Student: Put two sublattices with different gyromagnetic ratios in one field B. On its own, the first would precess at γ₁B and the second at γ₂B. How can a single γ_eff describe both?

Lecturer: By following their total angular momentum. I need three premises, with vectors in bold and magnitudes in plain type.

First, sublattice i (i = 1, 2) has a uniform magnetisation 𝐌ᵢ of fixed length Mᵢ > 0 and an angular-momentum density

𝐒ᵢ = −𝐌ᵢ/γᵢ, with γᵢ = gᵢμ_B/ħ > 0.

The minus sign belongs to the negative charge of the electron. 𝐒ᵢ includes spin and orbital parts, so gᵢ is an effective g-factor of the whole sublattice.

Second, the torques come from a uniform applied field 𝐁, in tesla, and from an exchange energy density λ𝐌₁·𝐌₂ with λ > 0, which favours antiparallel alignment. Anisotropy, demagnetising fields, damping and torques from the lattice are left out of the model.

Third, the sublattices are rigidly antiparallel along a common unit vector 𝐧:

𝐌₁ = M₁𝐧, 𝐌₂ = −M₂𝐧.

Student: Then write the equations of motion before you add anything.

Lecturer: The field on a sublattice is minus the derivative of the energy density with respect to its magnetisation:

𝐁₁ = 𝐁 − λ𝐌₂, 𝐁₂ = 𝐁 − λ𝐌₁.

Torque changes angular momentum, so

d𝐒ᵢ/dt = 𝐌ᵢ × 𝐁ᵢ. (1)

Now add the two equations. The exchange terms give

−λ(𝐌₁ × 𝐌₂ + 𝐌₂ × 𝐌₁) = 0,

because the cross product is antisymmetric. What remains is

d(𝐒₁ + 𝐒₂)/dt = (𝐌₁ + 𝐌₂) × 𝐁. (2)

Student: And the third premise turns both sums into multiples of 𝐧.

Lecturer: Yes. Define the net magnetisation and the net angular momentum, both signed along 𝐧:

m = M₁ − M₂,
s = M₁/γ₁ − M₂/γ₂.

Then 𝐌₁ + 𝐌₂ = m𝐧 and 𝐒₁ + 𝐒₂ = −s𝐧. Equation (2) becomes −s d𝐧/dt = m 𝐧 × 𝐁. For s ≠ 0, division by −s gives

d𝐧/dt = −γ_eff 𝐧 × 𝐁,

γ_eff = m/s = (M₁ − M₂)/(M₁/γ₁ − M₂/γ₂). (3)

This is the Wangsness effective gyromagnetic ratio. With 𝐁 = B𝐳 and B > 0, the vector 𝐧 turns about 𝐳 at the angular frequency ω = γ_eff B. A positive ω means rotation from x towards y.

Student: I object to the third premise. If 𝐌₁ and 𝐌₂ are perfectly antiparallel, 𝐌₁ × 𝐌₂ vanishes. Exchange then exerts no torque on either sublattice, and each goes back to its own rate.

Lecturer: Your objection shows that rigidity has to be read as a limit. A small canting angle multiplied by a large λ leaves a finite exchange torque, which acts as a constraint torque. It cancels in the sum (2), which is why (3) does not contain it. We shall recover (3) from equations in which canting is allowed.

Student: Before that, where are the two compensation points?

Lecturer: Magnetisation compensation is m = 0, that is M₁ = M₂. Angular-momentum compensation is s = 0, that is M₁/γ₁ = M₂/γ₂. Let r = M₂/M₁ and divide the numerator and denominator of (3) by M₁:

γ_eff = γ₁γ₂(1 − r)/(γ₂ − γ₁r). (4)

Label the sublattices so that γ₁ > γ₂. The numerator vanishes at r = 1 and the denominator at r = γ₂/γ₁ < 1. There are then three ranges:

r < γ₂/γ₁: m > 0 and s > 0, so γ_eff > 0.
γ₂/γ₁ < r < 1: m > 0 and s < 0, so γ_eff < 0.
r > 1: m < 0 and s < 0, so γ_eff > 0.

Between the two points the precession runs backwards. At r = 1 the ratio passes through zero, and at r = γ₂/γ₁ it diverges with opposite signs on the two sides.

Student: What if γ₁ = γ₂ = γ? Then both points fall at r = 1. Is the answer zero or infinity?

Lecturer: Neither. In that case m = γs, so γ_eff = γ for every r ≠ 1. At r = 1 equation (3) reads 0/0 and (2) reads 0 = 0, so the rigid model does not determine the motion there. Two separate points require γ₁ ≠ γ₂.

Student: Does a vanishing γ_eff mean that nothing can precess at magnetisation compensation?

Lecturer: It means that the applied field exerts no net torque. Add, for this one question, a uniaxial anisotropy energy density −Kn_z². Its torque is −𝐧 × ∂(−Kn_z²)/∂𝐧 = 2Kn_z 𝐧 × 𝐳. Equation (2) then gives

s d𝐧/dt = −(mB + 2Kn_z) 𝐧 × 𝐳.

The right-hand side has no z component, so n_z is constant and

ω = (mB + 2Kn_z)/s.

At m = 0 this leaves ω = 2Kn_z/s, which is nonzero for K ≠ 0 and n_z ≠ 0. What vanishes is the response ∂ω/∂B = m/s, taken at fixed n_z. From here on K = 0 again.

Student: The other point bothers me more. An infinite precession rate in a finite field?

Lecturer: That is where we release the constraint. Keep (1), drop the third premise, and let each sublattice tilt slightly from its equilibrium direction, 𝐌₁ near +M₁𝐳 and 𝐌₂ near −M₂𝐳. Describe the transverse parts by complex amplitudes

aᵢ = Mᵢₓ + iMᵢᵧ,

where the i in front of Mᵢᵧ is the imaginary unit. For any two vectors 𝐮 and 𝐯, with u₊ = uₓ + iuᵧ and likewise v₊, writing out the components gives

(𝐮 × 𝐯)₊ = −iv_z u₊ + iu_z v₊.

Equation (1) is the same as d𝐌ᵢ/dt = −γᵢ𝐌ᵢ × 𝐁ᵢ. For sublattice 1 the longitudinal field is B + λM₂ and the transverse field is −λa₂. For sublattice 2 they are B − λM₁ and −λa₁. To first order in the tilts,

da₁/dt = iγ₁[(B + λM₂)a₁ + λM₁a₂],
da₂/dt = iγ₂[−λM₂a₁ + (B − λM₁)a₂]. (5)

Student: The z components do not change?

Lecturer: Their rates are products of two transverse amplitudes, so they are of second order. Now insert aᵢ ∝ exp(iωt). A nonzero solution requires the determinant to vanish:

[ω − γ₁(B + λM₂)][ω − γ₂(B − λM₁)] + γ₁γ₂λ²M₁M₂ = 0.

Expand it. The terms with λ² are −γ₁γ₂λ²M₁M₂ from the product and +γ₁γ₂λ²M₁M₂ from the last term, and they cancel. The terms linear in λ are

λω(γ₂M₁ − γ₁M₂) + λγ₁γ₂B(M₂ − M₁) = λγ₁γ₂(sω − mB).

The terms without λ are (ω − γ₁B)(ω − γ₂B). Dividing by λγ₁γ₂ gives

sω − mB + (ω − γ₁B)(ω − γ₂B)/(λγ₁γ₂) = 0. (6)

Student: So the first two terms are the rigid model, and the last one is what canting adds.

Lecturer: Exactly so. Hold s ≠ 0 fixed and let λ → ∞. At 1/λ = 0 equation (6) has the root ω₀ = mB/s, and the derivative of its left side with respect to ω is s, which is nonzero. By the implicit function theorem, one root of (6) tends continuously to ω₀ = γ_eff B. That recovers (3).

The canting follows from the first line of (5). Define the tilts θ₁ = a₁/M₁ and θ₂ = −a₂/M₂, which are equal when the sublattices are antiparallel. Then

θ₂/θ₁ − 1 = (B − ω/γ₁)/(λM₂). (7)

On the root that tends to ω₀, the right side goes to zero as 1/λ. Multiplied by λM₂, it stays at B − ω₀/γ₁. This is the finite constraint torque, per unit magnetisation and tilt, that your first objection asked for.

Student: Equation (6) is quadratic. Where is the other root?

Lecturer: The sum of the two roots is (γ₁ + γ₂)B − λγ₁γ₂s. Since one root stays finite, the other obeys

ω_ex/λ → −γ₁γ₂s as λ → ∞. (8)

This is the exchange mode. The rigid model takes its rate to be far above that of the slow precession. But the limiting coefficient in (8) is proportional to s, so the separation is lost as s → 0, however strong the exchange is.

Student: Can you say how close to s = 0 is too close?

Lecturer: Take the first correction in 1/λ. Write ω = ω₀ + δω in (6) and keep first order:

δω = −(ω₀ − γ₁B)(ω₀ − γ₂B)/(λγ₁γ₂s).

The two brackets simplify, because

m − γ₁s = M₂(γ₁ − γ₂)/γ₂,
m − γ₂s = M₁(γ₁ − γ₂)/γ₁.

Each bracket is one of these expressions times B/s. Hence, for m ≠ 0,

δω/ω₀ = −B M₁M₂(γ₁ − γ₂)²/(λγ₁²γ₂²s²m). (9)

The rigid formula requires the magnitude of (9) to be much smaller than one. As s → 0 with γ₁ ≠ γ₂, m tends to a nonzero value and (9) grows as 1/s². The condition therefore fails before the divergence is reached. For γ₁ = γ₂ the correction is zero, in agreement with the constant γ found earlier.

Student: Then what does happen at s = 0?

Lecturer: Put s = 0 in (6) and solve the quadratic:

ω± = (γ₁ + γ₂)B/2 ± √[(γ₁ − γ₂)²B²/4 + γ₁γ₂λmB]. (10)

Here M₂ = M₁γ₂/γ₁, so m = M₁(1 − γ₂/γ₁) > 0 with our labels. The square root is real and both frequencies are finite. As B → 0 the term with λ dominates, and |ω±|/√B tends to √(γ₁γ₂λm). The frequency then follows the square root of the field, so |ω±|/B has no finite limit and no gyromagnetic ratio can be defined at this point.

Student: But if the sublattices are still nearly antiparallel, why does such a small canting matter?

Lecturer: Look at the transverse angular momentum. Apart from the overall minus sign it is

a₁/γ₁ + a₂/γ₂ = sθ₁ − (M₂/γ₂)(θ₂ − θ₁).

The first term is the rigid part, and it vanishes at s = 0. The canting term then carries all of the transverse angular momentum. A model that sets θ₂ = θ₁ has nothing left to balance the field torque, and its formula answers with an infinite rate.

Student: Let us put in numbers, for a TbCo film.

Lecturer: For a model film of that kind, with Co as sublattice 1 and Tb as sublattice 2. No material data enter, so the results belong to the model. The assumed effective g-factors are g_Co = 2.2 and g_Tb = 1.5. Between the assumed limits 250 K and 400 K, take an assumed constant M_Co = 6 × 10⁵ A/m and an assumed linear law

M_Tb(T) = M₀ − b(T − T₀),

with assumed M₀ = 7 × 10⁵ A/m, b = 3000 A/(m·K) and T₀ = 250 K. The exchange constant is assumed to be λ = 10⁻⁴ T·m/A. The field is B = 0.1 T.

Student: Magnetisation compensation is M_Tb = M_Co. For angular momentum I need M_Tb = M_Co g_Tb/g_Co, since μ_B/ħ cancels.

Lecturer: Solving the linear law for those two values gives

T_M = T₀ + (M₀ − M_Co)/b = 283 K,
T_A = T₀ + (M₀ − M_Co g_Tb/g_Co)/b = 347 K.

Both lie inside the assumed interval, and T_A is the higher one because g_Tb < g_Co and M_Tb falls with temperature.

Student: At 300 K we are between them, so the rotation should be reversed.

Lecturer: There M_Tb = 5.50 × 10⁵ A/m. With γ = gμ_B/ħ throughout, (3) becomes

g_eff = (M_Co − M_Tb)/(M_Co/g_Co − M_Tb/g_Tb) = −0.532.

The rigid precession frequency is

f = g_eff μ_B B/h = −0.745 GHz,

and its minus sign is the reversed sense. The relative correction (9) is −3.4 percent. The corresponding root of the full quadratic (6) gives −0.720 GHz.

Student: And at T_A, where the rigid formula gives infinity?

Lecturer: Equation (10) gives 37.7 GHz and −32.5 GHz, two finite frequencies of opposite sense.

The temperature distance T_A − T is varied in the plot, which shows the magnitudes of the rigid frequency and of both roots of (6) at fixed B = 0.1 T and λ = 10⁻⁴ T·m/A. Towards T_A, on the left, the rigid frequency keeps growing, while the two roots level off at finite values close to each other. Far below T_A, on the right, the slow root follows the rigid model and the exchange mode lies far above it.

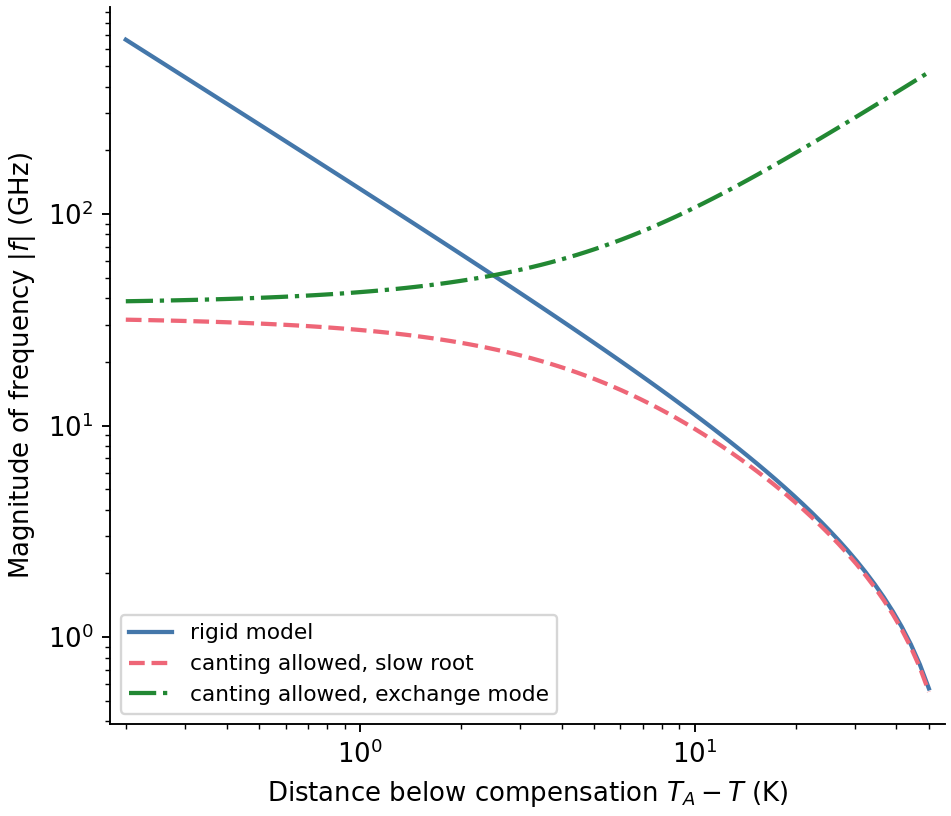

